Dear colleague,

Here is how the frequency shift of your cantilever follows from the van der Waals attraction between its silica sphere and the gold film, set out as a worked problem.

**The problem**

We describe the probe by a model with assumed parameters: sphere radius $R$ = 2000 nm, spring constant $k$ = 20 N/m, free resonance frequency $f_0$ = 150 kHz with the sphere attached, and Hamaker constant $H$ = 1.0 × 10⁻¹⁹ J. All results below belong to this model. The sphere oscillates normal to the film with amplitude $A$ = 10 nm, defined as half the peak-to-peak excursion, and its closest approach is $d$ = 5 nm.

(a) Derive the shift $\Delta f=f-f_0$ to first order in $H$ for any ratio $A/d$, and evaluate it.

(b) Bound the error of the first-order result, and compare it with the limits of small and large amplitude.

(c) At another height and the same amplitude, suppose you read $\Delta f$ = −400 Hz. What is the closest approach now?

**Premises**

Let $z$ be the gap between the surfaces, and count forces as positive away from the film. The cantilever is a single undamped harmonic mode of effective mass $m=k/\omega_0^2$, with $\omega_0=2\pi f_0$. Sphere and film are rigid and smooth, the film acts as a half-space, and there is no electrostatic force. We take the nonretarded energy per unit area of two half-spaces, $-H/(12\pi z^2)$, at all gaps swept. For $z\ll R$, the Derjaguin approximation multiplies this by $2\pi R$ to give the force

$$F(z)=-\frac{C}{z^2},\qquad C=\frac{HR}{6}.$$

The widest gap, $b=d+2{A}$ = 25 nm, is 0.0125 times $R$, which meets that condition.

**(a) The shift**

If the spring is relaxed at the gap $z_0$, the potential energy is

$$U(z)=\tfrac12k(z-z_0)^2-\frac{C}{z}.$$

At both turning points it equals the total energy, $U(d)=U(b)=E$, and this fixes $z_0=d+A+C/(kdb)$. The difference $E-U$ then factorises, and energy conservation reads

$$\tfrac12m\dot z^2=\tfrac12k\,(z-d)(b-z)\,(1-u),\qquad u=\frac{2{C}}{k\,d\,b\,z}.$$

The quantity $u$ is largest at closest approach, where it takes the value

$$\eta=\frac{2{C}}{k\,d^2b}.$$

The sphere oscillates between $d$ and $b$ provided that $\eta<1$.

Now put $z=d+A+A\cos\theta$. Then $(z-d)(b-z)=A^2\sin^2\theta$ and $\dot z^2=A^2\dot\theta^2\sin^2\theta$, so that $\dot\theta=\omega_0\sqrt{1-u}$. Half a period takes $\theta$ from $0$ to $\pi$, which gives

$$\frac{f_0}{f}=\frac1\pi\int_0^\pi\frac{d\theta}{\sqrt{1-u}}.\tag{1}$$

To first order the integrand is $1+u/2$, so we need the average of $1/z$ over $\theta$. With $t=\tan(\theta/2)$,

$$\frac1\pi\int_0^\pi\frac{d\theta}{d+A+A\cos\theta}=\frac2\pi\int_0^\infty\frac{dt}{b+t^2d}=\frac{1}{\sqrt{db}}.$$

The average of $u/2$ is therefore $\varepsilon=C/[k(db)^{3/2}]$. From $f_0/f=1+\varepsilon$ we obtain the first-order formula

$$\frac{\Delta f}{f_0}=-\varepsilon=-\frac{HR}{6k\,[d(d+2{A})]^{3/2}}.$$

With your data, $C$ = 3.33 × 10⁻²⁶ J m and $C/k$ = 1.667 nm³, while $(db)^{3/2}$ = 1398 nm³. The ratio of these two volumes is the pure number $\varepsilon$ = 0.001193. Multiplying by $-f_0$ gives

**$\Delta f$ = -178.9 Hz.**

The attraction lowers the frequency.

**(b) Error and limits**

The series $(1-u)^{-1/2}=1+\tfrac12u+\tfrac38u^2+\dots$ has positive, decreasing coefficients. Since $0<u\le\eta$, comparison with a geometric series gives

$$1+\frac u2\le\frac{1}{\sqrt{1-u}}\le1+\frac{u}{2(1-\eta)}.$$

Averaging over $\theta$ places $f_0/f$ between $1+\varepsilon$ and $1+\varepsilon/(1-\eta)$, so the shift that follows from (1) obeys

$$\frac{\varepsilon}{1+\varepsilon}\le\frac{|\Delta f|}{f_0}\le\frac{\varepsilon}{1-\eta+\varepsilon}.$$

Because $\varepsilon=\tfrac12\eta\sqrt{d/b}\le\eta/2$, the condition $\eta\ll1$ makes the relative error of the first-order formula small, whatever the ratio $A/d$. Here $\eta$ = 0.00533, and $|\Delta f|$ lies between 178.7 Hz and 179.6 Hz. Numerical integration of (1) gives $\Delta f$ = -179.1 Hz.

For $A\ll d$, the first-order formula reduces to the force-gradient formula,

$$\frac{\Delta f}{f_0}=-\frac{F'(d)}{2k}=-\frac{HR}{6kd^3},$$

and for $A\gg d$ it becomes

$$\frac{\Delta f}{f_0}=-\frac{HR}{6k\,(2{A}d)^{3/2}}.$$

With your data these give −2000 Hz and −250 Hz, too large in magnitude by factors of 11.2 and 1.40. At your ratio $A/d$ = 2.0, you should therefore use the first-order formula as it stands.

A broad bend joins the small-amplitude plateau of $|\Delta f|$ to its $A^{-3/2}$ decline when the shift is plotted against $A$ for your probe at fixed $d$ = 5 nm. The two limits cross at $A=d/2$ = 2.5 nm, where both exceed the first-order result by a factor of 2.8. The first-order curve itself nearly coincides with the numerical integration of (1) at all amplitudes shown.

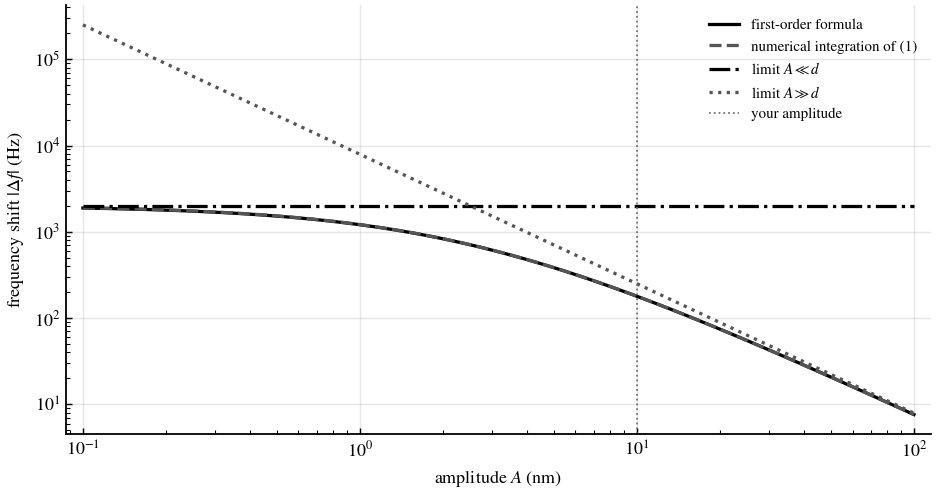

**(c) The gap from a reading**

The first-order formula gives a quadratic equation for $d$:

$$d(d+2{A})=s^2,\qquad s=\left(\frac{Cf_0}{k\,|\Delta f|}\right)^{1/3}.$$

Its positive root is $d=\sqrt{A^2+s^2}-A$. The reading of −400 Hz gives $s$ = 8.55 nm, and hence

**$d$ = 3.16 nm.**

At this gap $\eta$ = 0.0144, so the first-order condition still holds.

The inferred gap depends on the assumed Hamaker constant. At a fixed reading $s^2\propto H^{2/3}$, and differentiating the quadratic equation gives

$$\frac{\partial\ln d}{\partial\ln H}=\frac{d+2{A}}{3(d+A)},$$

which is 0.59 here. A small relative error in $H$ thus gives a relative error 0.59 times as large, and of the same sign, in the gap you infer.

With best regards,

Your colleague in theory